# Discrete Joule heating and terminal power in a silicon MOSFET

## 1. The balance

Take a steady, electron-only finite-volume model without generation or recombination. Let $I_{ij}$ be the conventional current from node $i$ to node $j$, so $I_{ji}=-I_{ij}$. The gate carries no conduction current; current enters and leaves through source S and drain D. The electrostatic potential $\psi$ is uniform on each contact.

Assign each edge the field work

$$P_{ij}=I_{ij}(\psi_i-\psi_j),$$

and give the fraction $w_{ij}$ to cell $i$ and $1-w_{ij}$ to cell $j$.

**Predict:** which nodes survive in the total?

The weights cancel, since each pair sums to one. Collecting the terms in each $\psi_i$ gives

$$\sum_{\rm edges}P_{ij}=\sum_i\psi_i\sum_j I_{ij}.$$

The inner sum is zero at every non-contact node. At a contact it adds up to the inward terminal current $I_c$. Hence

$$P_\psi=\sum_c\psi_c I_c=(\psi_D-\psi_S)I_D .$$

No edge length, angle or current formula entered, so the result holds on any mesh and for any antisymmetric edge current that satisfies the node balance.

## 2. Field work against terminal power

The terminal power is $P_{\rm term}=V I_D$, where $V$ is the applied drain-source voltage. For ohmic contacts with Boltzmann statistics and electron density equal to the doping $N_c$, $\psi_c=V_c+V_T\ln(N_c/n_i)$, with $V_T=k_BT/q$ and $n_i$ the intrinsic density. Therefore

$$\frac{P_\psi}{P_{\rm term}}=1+\frac{\Delta}{V},\qquad \Delta=V_T\ln\frac{N_D}{N_S}.$$

The two powers agree for equal contact dopings.

**Predict:** how does $P_\psi$ start at small $V$ if the dopings differ?

Write $I_D=GV+G_2V^2+\dots$. Then

$$P_\psi=G\Delta\,V+(G+G_2\Delta)V^2+\dots,$$

which is linear in $V$, while $P_{\rm term}$ starts as $GV^2$. At large $V$ the ratio tends to 1 with the correction $\Delta/V$. The crossover is $V=\lvert\Delta\rvert$.

For a model MOSFET at 300 K, assume contact dopings $N_S=$ 10¹⁹ cm⁻³ and $N_D=$ 10¹⁸ cm⁻³. Then $\Delta=$ −59.5 mV.

| $V$ (V) | $P_\psi/P_{\rm term}$ |
|---|---|
| 0.03 | −0.984 |
| 0.1 | 0.405 |
| 1 | 0.940 |

At the lowest voltage the total field work is negative.

To recover terminal power for unequal dopings, replace $\psi$ by the quasi-Fermi potential $\varphi=\psi-V_T\ln(n/n_i)$. At the contacts $\varphi_c=V_c$, so the same summation gives

$$\sum_{\rm edges}I_{ij}(\varphi_i-\varphi_j)=VI_D .$$

## 3. One edge: two dimensionless groups

Let an edge have length $l$ and dual-face area $A$. Take constant current density, constant diffusivity $D=\mu V_T$ ($\mu$ is the mobility) and linear $\psi$ along it. Define

$$x=\frac{\psi_i-\psi_j}{V_T},\qquad r=\frac{n_j}{n_i},\qquad P_0=\frac{qDn_iA}{l}V_T .$$

With $s$ running from 0 to 1 and $\nu=n/n_i$, drift-diffusion reads $\nu'+x\nu=j$, where $j=I_{ij}V_T/P_0$. Multiplying by $e^{xs}$ and integrating gives $re^x-1=j(e^x-1)/x$. Thus

$$p=\frac{P_{ij}}{P_0}=xj=x^2\,\frac{r-e^{-x}}{1-e^{-x}} .$$

**Predict:** is $p$ quadratic in a weak field?

Expansion gives

$$p=(r-1)x+\frac{r+1}{2}x^2+\frac{r-1}{12}x^3+\dots$$

It is linear unless $r=1$, where $p=x^2$. The first two terms have equal magnitude at $\lvert x\rvert=2\lvert r-1\rvert/(r+1)$. The other limits are

$$p\simeq x^2\left[r+(r-1)e^{-x}\right]\quad(x\to+\infty),$$

$$p\simeq x^2\left[1+(1-r)e^{-\lvert x\rvert}\right]\quad(x\to-\infty).$$

Each leading term contains the density at the node from which the electrons drift.

For the density ratio, rewrite the result as

$$p=\frac{x^2}{1-e^{-x}}\,r-\frac{x^2}{e^x-1}.$$

For $x>0$, the second term leads at small $r$ and the first at large $r$; each is the other's correction. They cancel at $r=e^{-x}$. When $r<1$, field work is negative for $0<x<-\ln r$.

The quasi-Fermi drop is $V_T(x+\ln r)$, which has the sign of $j$. Quasi-Fermi edge heat is therefore non-negative when $A\ge0$. For an interior Delaunay edge with opposite angles $\alpha,\beta$ and device width $b$,

$$\frac{A}{l}=\frac b2(\cot\alpha+\cot\beta)=\frac{b\sin(\alpha+\beta)}{2\sin\alpha\sin\beta}\ge0,$$

because $\alpha+\beta\le\pi$.

Edge power in units of $P_0$, as field work and as quasi-Fermi heat, is plotted against the potential drop $x$ at fixed density ratio $r=$ 0.1. The field work is negative between $x=0$ and $x=-\ln r=$ 2.30, while the quasi-Fermi heat only touches zero at the upper end of that interval and is positive elsewhere.

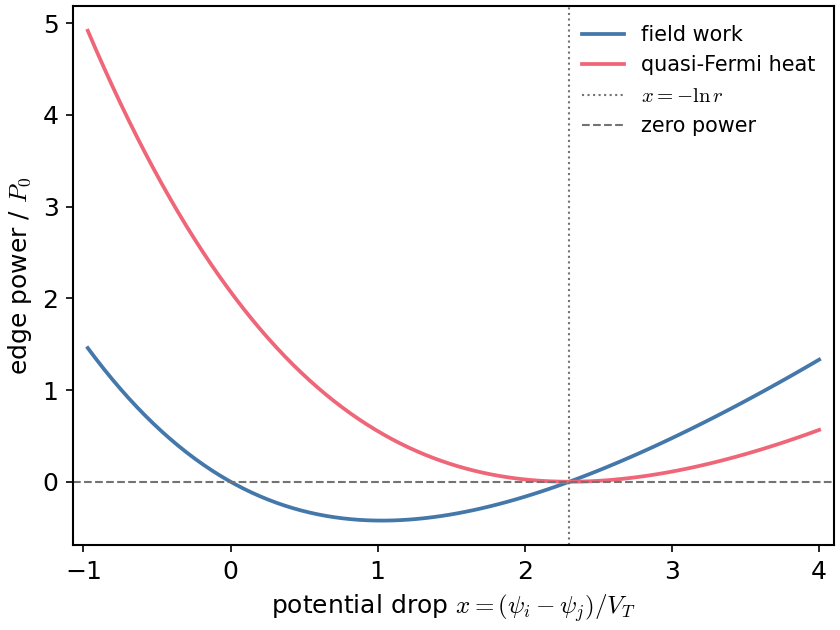

## 4. A mesh small enough to audit

Join equilateral triangles S–a–b and D–a–b, with an insulating outer boundary. Then $A/l=b/(2\sqrt3)$ on the outer edges and twice that on a–b. Scaling all in-plane lengths together leaves the currents unchanged at fixed node potentials and densities.

Use the dopings above, $V=$ 0.1 V, width 1 µm and an assumed mobility of 200 cm²/(V s). Set $\psi_S=0$ and assume $\psi_a=$ −20 mV and $\psi_b=$ 30 mV. The two node balances then fix $n_a$ and $n_b$.

**Predict:** must each edge have positive field work?

| Edge $i$–$j$ | $I_{ij}$ (mA) | Field work (µW) | Quasi-Fermi heat (µW) |
|---|---|---|---|
| S–a | -0.1035 | -2.070 | 2.835 |
| S–b | -0.2725 | 8.175 | 7.901 |
| a–b | -0.0105 | 0.523 | 0.017 |
| a–D | -0.0931 | 5.627 | 6.757 |
| b–D | -0.2830 | 2.964 | 20.091 |
| Sum | | 15.218 | 37.600 |

Edge S–a has negative field work. The contact formulas give $(\psi_D-\psi_S)I_D=$ 15.218 µW and $VI_D=$ 37.600 µW, matching the two sums.

## 5. Unfinished iterations

Let $\rho_i=\sum_jI_{ij}$ be the residual current at non-contact node $i$. Measuring potentials from the source gives

$$P_\psi=(\psi_D-\psi_S)I_D+\sum_i(\psi_i-\psi_S)\rho_i .$$

**Predict:** how must the tolerance scale with node count?

For $M$ non-contact nodes, $\lvert\rho_i\rvert\le\epsilon\lvert I_D\rvert$ and $\lvert\psi_i-\psi_S\rvert\le U$, the relative error is at most $\epsilon MU/\lvert\psi_D-\psi_S\rvert$. It vanishes linearly as $\epsilon\to0$. Once the bound reaches 1, it no longer guarantees the sign of the total. A fixed error bound requires $\epsilon\propto1/M$.

For equal contact dopings, $V=$ 1 V, $M=$ 20000 and an assumed $U=$ 1.2 V, a relative error bound of 0.001 requires $\epsilon=$ 4.17 × 10⁻⁸.

## 6. What the weights change

Consider one edge with heat $P$ and thermal conductance $k=\kappa A/l$. Node $j$ connects to a bath through conductance $g$; node $i$ has no other thermal link. The heat balances give temperature rises

$$\theta_j=\frac Pg,\qquad \theta_i=\frac Pg+\frac{wP}{k}.$$

As $w\to0$ the rises coincide; at $w=1$ their difference is $P/k$. The two terms of $\theta_i$ are equal at $w=k/g$, which lies within the allowed range if $k\le g$.

**Predict:** how does the spread between $w=0$ and $w=1$ shrink under refinement?

At fixed current density $J$ and field $E$ along the edge, $P=JAEl$, so the spread is

$$\delta\theta=\frac{JEl^2}{\kappa}.$$

Use $\kappa=$ 130 W/(m K) for silicon (compiled value, Ioffe Institute), with assumed $J=$ 10¹¹ A/m² and $E=$ 10⁷ V/m. An edge of 2 nm gives $\delta\theta=$ 0.0308 K.

## 7. Crossover map

The edge entries use $r=N_D/N_S$; the residual entry uses the data of section 5.

| Crossover | Condition | Model value |
|---|---|---|
| First two weak-field terms of edge work equal in magnitude | $\lvert x\rvert=2\lvert r-1\rvert/(r+1)$ | 42.3 mV |
| Sign change of edge work | $x=-\ln r$ | 59.5 mV |
| Contact offset to applied bias | $V=\lvert\Delta\rvert$ | 59.5 mV |
| Residual bound reaches 1 | $\epsilon=\lvert\psi_D-\psi_S\rvert/(MU)$ | 4.17 × 10⁻⁵ |
| Weight spread reaches 1 K | $l=\sqrt{\kappa\,\delta\theta/(JE)}$ | 11.4 nm |